# Energy continuity for the quantised Schrödinger field

## Premises and conventions

I want the energy balance in local form: an operator density whose integral is the Hamiltonian, and an operator current that accounts for its change. I start from four premises.

1. The particles are identical, non-relativistic, of mass $m$, and do not interact with one another. They move in a real external potential $V(\mathbf r,t)$ that is smooth and independent of their internal state. There is no vector potential.

2. The field $\psi_s(\mathbf r,t)$ is a Heisenberg operator, with $s$ labelling the internal state. Writing $[A,B]_\mp=AB\mp BA$, with the upper sign for bosons and the lower for fermions, I have at equal times
$$[\psi_s(\mathbf r),\psi_{s'}^\dagger(\mathbf r')]_\mp=\delta_{ss'}\,\delta(\mathbf r-\mathbf r'),\qquad [\psi_s(\mathbf r),\psi_{s'}(\mathbf r')]_\mp=0. \tag{1}$$

3. An equation between products of fields at one point means an equation between their matrix elements. I take these between states for which they are smooth in the positions of both fields, so that the product rule applies.

4. Either the matrix elements fall off fast enough for surface terms at infinity to vanish, or the system lies in a periodic box.

In each product $\psi^\dagger$ stands to the left of $\psi$, and a sum over the suppressed index $s$ is understood. A derivative acts on the field directly after it, and a dot means $\partial_t$. I define the number density, the kinetic energy density, the energy density and the Hamiltonian by
$$n=\psi^\dagger\psi,\qquad \tau=\frac{\hbar^2}{2m}\nabla\psi^\dagger\cdot\nabla\psi,\qquad e=\tau+Vn,\qquad H=\int e\,d^3r. \tag{2}$$

## The field equation and the number current

One integration by parts, with no surface term by premise 4, gives
$$H=\int\psi^\dagger\,\hat h\psi\,d^3r,\qquad \hat h=-\frac{\hbar^2}{2m}\nabla^2+V.$$
The Heisenberg equation $i\hbar\dot\psi=[\psi,H]$ contains an ordinary commutator for either statistics. I reduce it to the brackets in (1) with the identity
$$[A,BC]=[A,B]_\mp\,C\pm B\,[A,C]_\mp ,$$
which follows on multiplying out the right side. With $A=\psi(\mathbf r)$, $B=\psi^\dagger(\mathbf r')$ and $C=\hat h\psi(\mathbf r')$, the second bracket vanishes and the first is a delta function. The integral over $\mathbf r'$ then leaves
$$i\hbar\dot\psi=\hat h\psi,\qquad -i\hbar\dot\psi^\dagger=(\hat h\psi)^\dagger=-\frac{\hbar^2}{2m}\nabla^2\psi^\dagger+V\psi^\dagger. \tag{3}$$
The second equation is the adjoint of the first and uses the reality of $V$. The sign that distinguishes bosons from fermions has dropped out.

In the time derivative of $n$ the two potential terms cancel:
$$\partial_t n=\dot\psi^\dagger\psi+\psi^\dagger\dot\psi=\frac{i\hbar}{2m}\left(\psi^\dagger\nabla^2\psi-\nabla^2\psi^\dagger\,\psi\right).$$
The bracket is the divergence of $\psi^\dagger\nabla\psi-\nabla\psi^\dagger\,\psi$, because the two terms $\nabla\psi^\dagger\cdot\nabla\psi$ in that divergence cancel. Hence
$$\partial_t n+\nabla\cdot\mathbf j=0,\qquad \mathbf j=\frac{\hbar}{2mi}\left(\psi^\dagger\nabla\psi-\nabla\psi^\dagger\,\psi\right). \tag{4}$$

## The energy balance

I differentiate $e$, keeping the order of the operators and including the explicit time dependence of $V$:
$$\partial_t e=\frac{\hbar^2}{2m}\left(\nabla\dot\psi^\dagger\cdot\nabla\psi+\nabla\psi^\dagger\cdot\nabla\dot\psi\right)+V\left(\dot\psi^\dagger\psi+\psi^\dagger\dot\psi\right)+n\,\partial_tV.$$
Next I move the gradients off the dotted fields with the product rule:
$$\nabla\dot\psi^\dagger\cdot\nabla\psi=\nabla\cdot(\dot\psi^\dagger\nabla\psi)-\dot\psi^\dagger\nabla^2\psi,$$
$$\nabla\psi^\dagger\cdot\nabla\dot\psi=\nabla\cdot(\nabla\psi^\dagger\,\dot\psi)-\nabla^2\psi^\dagger\,\dot\psi.$$
Each Laplacian joins one of the potential terms to form $\hat h$, so that
$$\partial_t e=\frac{\hbar^2}{2m}\nabla\cdot\left(\dot\psi^\dagger\nabla\psi+\nabla\psi^\dagger\,\dot\psi\right)+\dot\psi^\dagger\,\hat h\psi+(\hat h\psi)^\dagger\dot\psi+n\,\partial_tV.$$
Now I use the field equation. By (3), the two terms containing $\hat h$ are
$$\dot\psi^\dagger\,\hat h\psi+(\hat h\psi)^\dagger\dot\psi=i\hbar\,\dot\psi^\dagger\dot\psi-i\hbar\,\dot\psi^\dagger\dot\psi=0.$$
What remains is the energy continuity equation,
$$\boxed{\;\partial_t e+\nabla\cdot\mathbf j_E=n\,\partial_tV,\qquad \mathbf j_E=-\frac{\hbar^2}{2m}\left(\dot\psi^\dagger\nabla\psi+\nabla\psi^\dagger\,\dot\psi\right).\;} \tag{5}$$
I did not exchange two field operators anywhere between (3) and (5). The result therefore holds as an operator equation for both statistics, under premises 1 to 4. The two terms of $\mathbf j_E$ are adjoints of each other, so the current is Hermitian.

For a fixed region $D$ with outward surface element $d\mathbf S$, Gauss's theorem gives
$$\frac{d}{dt}\int_D e\,d^3r=-\oint_{\partial D}\mathbf j_E\cdot d\mathbf S+\int_D n\,\partial_tV\,d^3r. \tag{6}$$
Over the whole system the surface term vanishes and $dH/dt=\int n\,\partial_tV\,d^3r$. A static potential thus conserves $H$.

## The current without time derivatives

To express the current through the fields at one instant, I insert $\dot\psi=(i\hbar/2m)\nabla^2\psi-(i/\hbar)V\psi$ and its adjoint into (5). The terms containing $V$ assemble into $V\mathbf j$:
$$\mathbf j_E=\mathbf j_K+V\mathbf j,\qquad \mathbf j_K=\frac{i\hbar^3}{4m^2}\left(\nabla^2\psi^\dagger\,\nabla\psi-\nabla\psi^\dagger\,\nabla^2\psi\right). \tag{7}$$
From (4), the potential energy density obeys
$$\partial_t(Vn)+\nabla\cdot(V\mathbf j)=n\,\partial_tV+\mathbf j\cdot\nabla V.$$
Subtracting this from (5) leaves the balance of the kinetic energy,
$$\partial_t\tau+\nabla\cdot\mathbf j_K=-\mathbf j\cdot\nabla V.$$
The work done by the force $-\nabla V$ appears with opposite signs in these two equations. It converts potential into kinetic energy at the same point, which is why it is absent from (5).

## Stationary states

For this section I take $V$ static and the spectrum of $\hat h$ discrete, with orthonormal orbitals $\hat h\varphi_a=\hbar\omega_a\varphi_a$. The label $a$ includes the internal state. Equation (3) is solved by
$$\psi=\sum_a\varphi_a(\mathbf r)\,e^{-i\omega_at}\,c_a,\qquad H=\sum_a\hbar\omega_a\,c_a^\dagger c_a,$$
where $c_a$ annihilates a particle in orbital $a$. Substitution in (5) gives
$$\mathbf j_E=\frac{\hbar^2}{2mi}\sum_{a,b}\left(\omega_a\,\varphi_a^*\nabla\varphi_b-\omega_b\,\nabla\varphi_a^*\,\varphi_b\right)e^{i(\omega_a-\omega_b)t}\,c_a^\dagger c_b.$$

I call a state stationary if its density operator commutes with $H$. By the cyclic property of the trace, the expectation value of a commutator with $H$ then vanishes, and in particular
$$0=\langle[H,c_a^\dagger c_b]\rangle=\hbar(\omega_a-\omega_b)\langle c_a^\dagger c_b\rangle.$$
The Hermitian matrix $\langle c_a^\dagger c_b\rangle$ therefore has no elements between different energies. Within each degenerate level I choose the orbitals that diagonalise it, so that $\langle c_a^\dagger c_b\rangle=N_a\delta_{ab}$. With $\mathbf j_a=(\hbar/m)\,\mathrm{Im}(\varphi_a^*\nabla\varphi_a)$, the double sums collapse to
$$\langle\mathbf j\rangle=\sum_aN_a\,\mathbf j_a,\qquad \langle\mathbf j_E\rangle=\sum_aN_a\,\hbar\omega_a\,\mathbf j_a. \tag{8}$$
Each orbital carries its own energy with its own number current. If the occupied orbitals share one energy $\hbar\omega$, as for a single particle in an energy eigenstate, then
$$\langle\mathbf j_E\rangle=\hbar\omega\,\langle\mathbf j\rangle. \tag{9}$$

The condition of a common energy cannot be dropped. In a periodic box of volume $\Omega$ with $V=0$, I put one particle in each of three plane waves along one axis, with wave numbers $3q$, $-q$ and $-2q$, where $q$ is an allowed non-zero wave number. A wave number $k$ contributes $\hbar k/m\Omega$ to the number current and $\hbar^3k^3/2m^2\Omega$ to the energy current. The number currents add to zero, while the energy currents add to $9\hbar^3q^3/m^2\Omega$.

## Other kinetic energy densities

The Hamiltonian fixes the integral of $\tau$ and leaves freedom in its distribution. I consider the Hermitian, rotationally scalar bilinears with two spatial derivatives and constant coefficients, summed over $s$ as before. The derivatives can act one on each field or both on the same field, so the general form is
$$\tau'=\frac{\hbar^2}{2m}\left(A\,\nabla\psi^\dagger\cdot\nabla\psi+B\,\psi^\dagger\nabla^2\psi+B^*\,\nabla^2\psi^\dagger\,\psi\right),$$
with $A$ a real and $B$ a complex number. Integration by parts shows that $\tau'$ has the same integral as $\tau$ when $A-2\,\mathrm{Re}\,B=1$.

By (4), the imaginary part of $B$ contributes $-\hbar\,(\mathrm{Im}\,B)\,\nabla\cdot\mathbf j$, which changes sign under time reversal. I require a kinetic energy density to be even under time reversal, so $B$ is real. Putting $B=-\lambda/2$ and $A=1-\lambda$, and using
$$\nabla^2n=\psi^\dagger\nabla^2\psi+\nabla^2\psi^\dagger\,\psi+2\,\nabla\psi^\dagger\cdot\nabla\psi,$$
I obtain a one-parameter family of energy densities,
$$e_\lambda=e-\lambda\frac{\hbar^2}{4m}\nabla^2n. \tag{10}$$
The choice $\lambda=0$ is (2), whose kinetic part is a sum of operators of the form $C^\dagger C$ and so has non-negative expectation values. The choice $\lambda=1$ is the Hermitian part of $\psi^\dagger\hat h\psi$.

Equation (4) gives $\partial_t\nabla^2n=-\nabla\cdot\nabla(\nabla\cdot\mathbf j)$, so the time derivative of the added term is itself a divergence. Absorbing it in the current, I find
$$\partial_te_\lambda+\nabla\cdot\mathbf j_{E,\lambda}=n\,\partial_tV,\qquad \mathbf j_{E,\lambda}=\mathbf j_E-\lambda\frac{\hbar^2}{4m}\nabla(\nabla\cdot\mathbf j). \tag{11}$$
The source is the same for every $\lambda$, and (6) holds for each pair $e_\lambda$, $\mathbf j_{E,\lambda}$. A divergence-free field could be added to the current without changing (11); my convention is to add none. In a stationary state $\nabla\cdot\langle\mathbf j\rangle=-\partial_t\langle n\rangle=0$, so the shift vanishes and (8) and (9) hold for the whole family.

## An expanding lithium-6 wave packet

### The model and its release

I model $N=2$ lithium-6 atoms as non-interacting fermions, one in each of two internal states. Both occupy the ground orbital of an assumed isotropic trap $V_0=\tfrac12m\omega_0^2r^2$. The density is Gaussian, with variance $\sigma_0^2=\hbar/2m\omega_0$ along each axis, and the energy is $\tfrac32N\hbar\omega_0$. From here on $n$, $e$ and the currents denote expectation values, and $j$ and $j_E$ are radial components.

At $t=0$ I switch the trap off in the sudden limit, in which the state does not change during the switch. The source in (6), integrated over the switch and over all space, changes the energy by
$$\Delta E=-\int nV_0\,d^3r=-\tfrac12m\omega_0^2\cdot3\sigma_0^2N=-\tfrac34N\hbar\omega_0.$$
The packet keeps $E=\tfrac34N\hbar\omega_0$, and for $t>0$ the source is zero.

### Densities and currents

Since (3) is linear, I can expand $\psi$ in orbitals that evolve by the one-particle Schrödinger equation. The annihilators of empty orbitals give zero on the state. Each bilinear therefore has the expectation value obtained by replacing $\psi$ with the occupied orbital $\varphi$ and multiplying by $N$. With $u=\omega_0t$, that orbital is
$$\varphi=(2\pi\sigma_0^2)^{-3/4}(1+iu)^{-3/2}\exp\left[-\frac{r^2}{4\sigma_0^2(1+iu)}\right].$$
Its derivatives are
$$\partial_r\varphi=-\frac{r\,\varphi}{2\sigma_0^2(1+iu)},\qquad \dot\varphi=-i\omega_0\left[\frac{3}{2(1+iu)}-\frac{r^2}{4\sigma_0^2(1+iu)^2}\right]\varphi.$$
A second radial derivative shows that $\dot\varphi=i\omega_0\sigma_0^2\nabla^2\varphi$. This is the free Schrödinger equation, because $\omega_0\sigma_0^2=\hbar/2m$, and at $u=0$ the orbital is the trap's ground state.

I introduce the width $\sigma=\sigma_0\sqrt{1+u^2}$ and the scaled radius $x=r/\sigma$. Equations (2) and (4) give
$$n=\frac{N\,e^{-x^2/2}}{(2\pi\sigma^2)^{3/2}},\qquad j=nv,\qquad v=\frac{\omega_0u\,r}{1+u^2},\qquad e=\frac{\hbar\omega_0}{4}x^2n. \tag{12}$$
The mean of $x^2$ over the density is 3, so $e$ integrates to $\tfrac34N\hbar\omega_0$, in agreement with the energy left by the source term.

For the energy current I need the product
$$\dot\varphi^*\,\partial_r\varphi=-\frac{i\omega_0r\,|\varphi|^2}{2\sigma^2}\left[\frac32-\frac{x^2}{4}(1+iu)\right].$$
Its real part is $-\omega_0u\,r\,x^2|\varphi|^2/8\sigma^2$, and (5) becomes
$$j_E=-\frac{N\hbar^2}{m}\,\mathrm{Re}(\dot\varphi^*\,\partial_r\varphi)=\frac{\hbar\omega_0}{4}x^2nv=e\,v. \tag{13}$$
For $\lambda=0$ the energy of this packet moves with the same velocity field as the atoms. The energy carried per atom, for $r>0$ and $t>0$, is
$$\frac{j_E}{j}=\frac{\hbar\omega_0}{4}x^2=\frac{mr^2}{2(t^2+\omega_0^{-2})}.$$
In contrast with the stationary result (9), this ratio depends on position and time. For $\omega_0t\to\infty$ at fixed $r/t$ it tends to $\tfrac12m(r/t)^2$, the kinetic energy of a free particle that covers the distance $r$ in the time $t$.

For general $\lambda$, differentiation of (12) gives $\nabla^2n=(x^2-3)n/\sigma^2$ and $\partial_r(\nabla\cdot\mathbf j)=(x^2-5)nv/\sigma^2$. Since $\hbar^2/4m\sigma^2=\hbar\omega_0/[2(1+u^2)]$, equations (10) and (11) become
$$e_\lambda=\frac{\hbar\omega_0}{4}\,n\left[x^2-\frac{2\lambda(x^2-3)}{1+u^2}\right],\qquad j_{E,\lambda}=\frac{\hbar\omega_0}{4}\,nv\left[x^2-\frac{2\lambda(x^2-5)}{1+u^2}\right]. \tag{14}$$

### The balance for a sphere

I take a fixed sphere of radius $R$ about the centre and write $X=R/\sigma$. To find the energy inside, I integrate $e$ over the radius and convert the $\nabla^2n$ term into a surface term by Gauss's theorem:
$$E_\lambda(t)=\frac{N\hbar\omega_0}{4}\left[G(X)+\sqrt{\frac2\pi}\,\frac{2\lambda X^3e^{-X^2/2}}{1+u^2}\right], \tag{15}$$
where
$$G(X)=\sqrt{\frac2\pi}\int_0^Xx^4e^{-x^2/2}\,dx=3\,\mathrm{erf}\frac{X}{\sqrt2}-\sqrt{\frac2\pi}\,(X^3+3X)\,e^{-X^2/2}.$$
The outward power $P_\lambda=4\pi R^2j_{E,\lambda}$ follows from (14):
$$P_\lambda(t)=\frac{N\hbar\omega_0^2}{4}\sqrt{\frac2\pi}\,\frac{u\,X^3e^{-X^2/2}}{1+u^2}\left[X^2-\frac{2\lambda(X^2-5)}{1+u^2}\right]. \tag{16}$$
Differentiating (15) with $dX/du=-uX/(1+u^2)$ gives $dE_\lambda/dt=-P_\lambda$, as (6) requires.

### Numbers

I take the mass $m$ = 6.015 amu and an assumed trap frequency $\omega_0/2\pi$ = 1000 Hz, so the values below belong to this model. Energies are divided by Boltzmann's constant $k_B$. The initial width is $\sigma_0$ = 0.917 µm, and the energy of the two atoms after release is $E/k_B$ = 72.0 nK.

I choose $R$ = 3 µm and follow the expansion up to $t_1$ = 0.3 ms. At that time $u$ = 1.88 and $\sigma$ = 1.96 µm, and $X$ has fallen from 3.27 to 1.53. In the table the enclosed energies come from (15), and the transported energy comes from numerical integration of (16).

| Quantity | $\lambda=0$ | $\lambda=1$ |
|---|---|---|
| Energy inside just after release, $E_\lambda(0)/k_B$ (nK) | 67.9 | 74.2 |
| Energy inside at $t_1$, $E_\lambda(t_1)/k_B$ (nK) | 14.5 | 23.9 |
| Loss, $[E_\lambda(0)-E_\lambda(t_1)]/k_B$ (nK) | 53.4 | 50.3 |
| Transported energy, $\int_0^{t_1}P_\lambda\,dt/k_B$ (nK) | 53.4 | 50.3 |
| Outward power, $P_\lambda(t_1)/k_B$ (nK/ms) | 130 | 195 |

For $\lambda=1$ the sphere initially holds more than the total energy $E$. Equation (14) explains this: at $u=0$ the density is $e_1=\tfrac14\hbar\omega_0\,n\,(6-x^2)$, and since $X^2>6$ at that time, it is negative everywhere outside the sphere. At $t_1$ I have $X^2<5$, so the $\lambda$ term in (16) is positive, and the power for $\lambda=1$ exceeds that for $\lambda=0$ by a factor of 1.49.

The enclosed energy and the power thus depend on the choice of kinetic energy density. For each choice, the energy lost from the sphere equals the energy that the matching current carries through its surface.

The plot below shows the enclosed energy (15) against time for $\lambda=0$ and $\lambda=1$, with $R$ = 3 µm and $\omega_0/2\pi$ = 1000 Hz held fixed. The curve for $\lambda=1$ starts above the total energy $E$ and stays above the curve for $\lambda=0$, which never exceeds $E$. The slope of each is $-P_\lambda/k_B$, steeper for $\lambda=1$ at $t_1$, and both fall towards zero as the packet leaves the sphere.

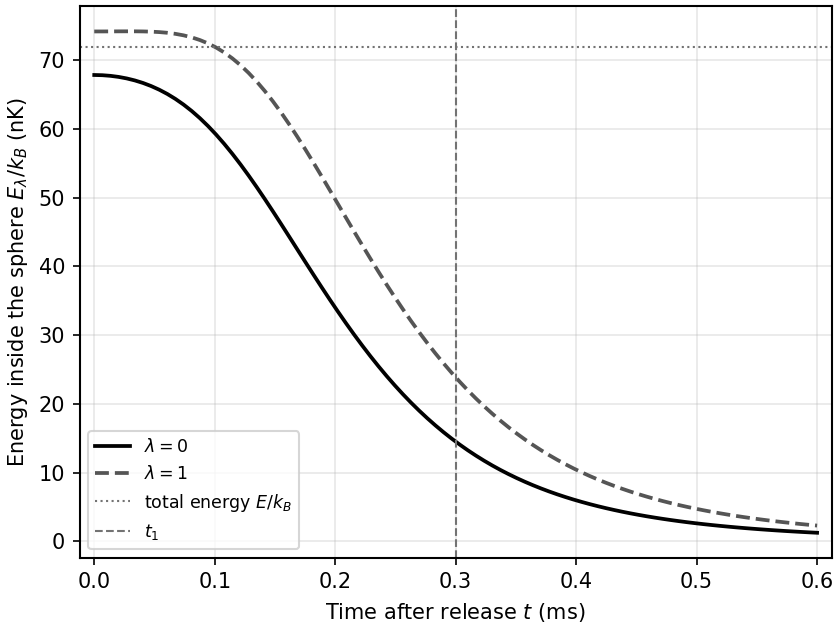

